SOLUTION KEY: EDGE-TO-CENTRE DENSITY RATIO OF AN ARGON DISCHARGE

QUESTION [12 marks]

An argon plasma fills a plane gap of 5.0 cm. In state A the pressure is 30 mTorr. In state B it is 1000 mTorr in the same gap. Find h = nₛ/n₀, the ratio of the plasma density at the sheath edge to that at the midplane, in both states.

Data and conventions

The midplane is x = 0 and the sheath edges are x = ±l/2. The sheath widths are left out, so l is the gap. By symmetry the half 0 ≤ x ≤ l/2 suffices, where the ion drift speed u is positive or zero. The plasma is quasineutral with density n. The ionisation frequency ν is uniform. Ion inertia and ion pressure are left out of the averaged force balance. The sheath edge is the place where u reaches the Bohm speed u_B = (kTₑ/M)^(1/2).

The model uses these assumed parameters: an ion-neutral cross-section σ = 100 Å², independent of speed; a common gas and ion temperature T = 300 K; and an electron temperature kTₑ of 3 eV in state A and 1.5 eV in state B. The ion mass is M = 39.95 amu.

The mean free path is λ = kT/(pσ), which gives 1.04 mm in state A and 0.0311 mm in state B. The mean thermal speed is v̄ = (8kT/πM)^(1/2) = 399 m/s. Two scaled speeds are used below: v = u/u_B and τ = v̄/u_B. The value of τ is 0.148 in state A and 0.209 in state B.

INCORRECT ATTEMPT: THE ANSWER REACHED HERE IS WRONG

W1. Friction. Let each charge-exchange collision leave an ion at rest, and let the field then give it the acceleration g = eE/M. An ion that has reached speed s has travelled s²/(2g), and it has survived with probability exp[−s²/(2gλ)]. It spends the time ds/g in each speed interval ds. The mean speed is therefore

u = ∫₀^∞ s exp[−s²/(2gλ)] ds / ∫₀^∞ exp[−s²/(2gλ)] ds = (2gλ/π)^(1/2),

so g = πu²/(2λ).

W2. Field. Boltzmann electrons give eE = −(kTₑ/n) dn/dx, hence g = −(u_B²/n) dn/dx. With W1,

−(λ/n) dn/dx = πv²/2.

W3. Continuity. From d(nu)/dx = νn and S = νλ/u_B,

λ dv/dx = S + πv³/2.

W4. Density. Dividing W2 by W3 and integrating from v = 0 to v = 1 gives

ln(n₀/nₛ) = ∫₀¹ (πv²/2) dv/(S + πv³/2) = (1/3) ln[1 + π/(2S)].

For h³ ≪ 1 this is S = πh³/2.

W5. Width. Integrating W3 over the half-gap, with v = hw, gives

l/(2λ) = ∫₀¹ dv/(S + πv³/2) = [2/(πh²)] ∫₀^(1/h) dw/(1 + w³).

For l ≫ λ the upper limit goes to infinity and the integral becomes 2π/(3√3). Then l/(2λ) = 4/(3√3 h²), or

h = [8λ/(3√3 l)]^(1/2) = 1.24 (λ/l)^(1/2).

W6. Pressure. "The derivation needed l ≫ λ and nothing else. Raising the pressure shortens λ, so the condition is met better and better, and the law holds at every higher pressure."

Wrong answer: h = 0.179 in state A and h = 0.0309 in state B.

THE SYMPTOM [2 marks]

Put the thermal speed beside the drift speed that the attempt itself predicts. With S = πh³/2 and v = hw, W3 gives the position at which the scaled speed w is reached, as a fraction of the half-gap:

x/(l/2) = [3√3/(2π)] ∫₀^w dw′/(1 + w′³).

The drift equals v̄ at w = τ/h. Inside that position the ions drift more slowly than v̄. This region takes up 61.1 % of the half-gap in state A and 99.1 % in state B.

W1 lets an ion start from rest and assigns it no speed except what the field provides. In the region just found, the thermal speed exceeds the drift. An ion moving at v̄ covers one mean free path in the time λ/v̄, which is shorter than the time λ/u that the drift alone would need. The attempt thus undercounts collisions in the very region that it describes.

THE FAULTY LINE [2 marks]

The faulty line is W6. Steps W2 to W5 follow from W1, but W1 carries the premise u ≫ v̄. W6 drops this premise and keeps l ≫ λ alone. Since W5 makes the drift speed in the bulk scale as h u_B, a higher pressure lowers the drift while v̄ stays fixed. Raising the pressure therefore works against the missing premise.

MENDED DERIVATION [6 marks]

M1. Friction with thermal motion. For u ≪ v̄, take the collision frequency as v̄/λ and let each collision remove the mean drift momentum. Then g = uv̄/λ. For u ≫ v̄, W1 gives g = πu²/(2λ). The model joins the two limits by an assumed sum:

g = (u/λ)(v̄ + πu/2).

M2. Field and continuity. The Boltzmann relation now gives

−(λ/n) dn/dx = τv + πv²/2.

Continuity reads λ dv/dx + v(λ/n) dn/dx = S, so

λ dv/dx = Q(v), with Q(v) = S + τv² + πv³/2.

M3. Width and density ratio. Integration from the midplane to the edge gives two conditions:

l/(2λ) = ∫₀¹ dv/Q(v),

ln(1/h) = ∫₀¹ (τv + πv²/2) dv/Q(v).

The first integral falls steadily as S rises, so a given l/λ fixes a single S. The second integral then gives h.

M4. When the inverse-square-root law returns. Insert S = πh³/2 and v = hw into Q:

Q = (πh³/2)[1 + bw² + w³], with b = 2τ/(πh).

The attempt's integrals are recovered for b → 0 together with h → 0. Since h² is then proportional to λ/l, the law requires

τ² ≪ λ/l ≪ 1.

It has a condition on each side. With the attempt's own values of h, b is 0.528 in state A and 4.31 in state B.

M5. The limit of high pressure. Let S → 0 at fixed τ. Substituting v = (S/τ)^(1/2) q in the width integral makes the cubic term vanish from the integrand, and

l/(2λ) → (Sτ)^(−1/2) ∫₀^∞ dq/(1 + q²) = π/[2(Sτ)^(1/2)].

Hence (Sτ)^(1/2) → πλ/l. For the density, use τv + πv²/2 = (1/2) dQ/dv − πv²/4:

ln(1/h) = (1/2) ln[Q(1)/S] − (π/4) ∫₀¹ v² dv/Q(v).

As S → 0, Q(1) → τ + π/2, and the last term, with its minus sign, tends to −(1/2) ln[(τ + π/2)/τ]. The sum is (1/2) ln(τ/S). Therefore

h → (S/τ)^(1/2) → πλ/(τl) = πλu_B/(v̄l).

At fixed temperatures the ratio now falls as 1/p, where the attempt has p^(−1/2).

M6. Where the two limits cross. Equating [8λ/(3√3 l)]^(1/2) with πλ/(τl) gives

λ/l = 8τ²/(3√3 π²).

In state A the right-hand side is 0.00342 and λ/l is 0.0207, so this state lies on the inverse-square-root side of the crossing. In state B the right-hand side is 0.00685 and λ/l is 6.21 × 10⁻⁴, so this state lies on the thermal side.

M7. Numbers. Solving the width condition in M3 gives S = 0.00715 in state A and S = 1.48 × 10⁻⁵ in state B. The density integral then gives the answer of the model:

State A, 30 mTorr: h = 0.136.

State B, 1000 mTorr: h = 0.00807.

For comparison, the high-pressure limit of M5 evaluated in state B is 0.00932.

The attempt's line falls less steeply with pressure than the two high-pressure limits of M5, drawn for kTₑ = 3 eV and 1.5 eV, and crosses each of them once. The gap of 5.0 cm, T = 300 K and σ = 100 Å² are held fixed. The two points are the answers of the mended model: state A lies closer to the attempt's line, state B closer to the high-pressure limit for its own electron temperature, and both lie below all the lines.

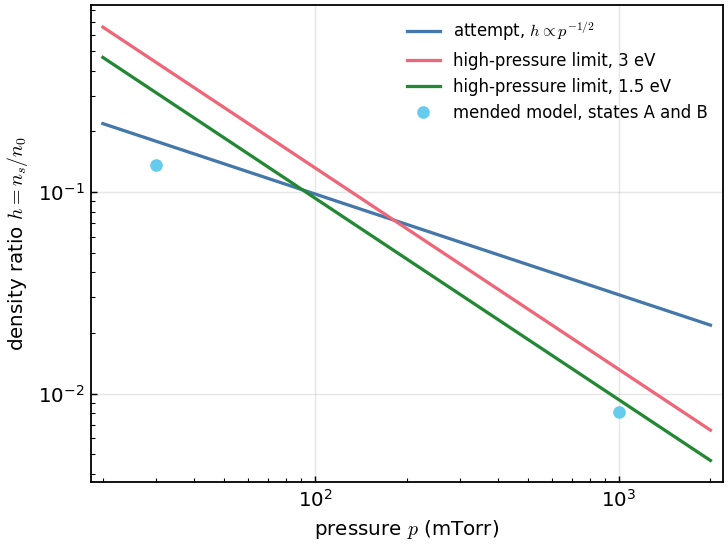

SIZE OF THE ERROR [2 marks]

State A, argon at 30 mTorr in the 5.0 cm gap: the attempt gives 0.179 where the mended model gives 0.136. The attempt is too large by 31.0 %.

State B, the same gap at 1000 mTorr: the attempt gives 0.0309 where the mended model gives 0.00807. The attempt is too large by a factor of 3.83.

The ion flux leaving the plasma is nₛu_B = h n₀u_B. For a given midplane density and electron temperature, the flux is overstated by the same factors.

The change between the states shows the slip as well. The attempt lets h fall by a factor of (p_B/p_A)^(1/2) = 5.77 from A to B. The mended model, with the electron temperatures assumed for the two states, gives a fall by a factor of 16.9.

These results rest on the assumed cross-section, temperatures and friction sum, together with the premises listed under the data.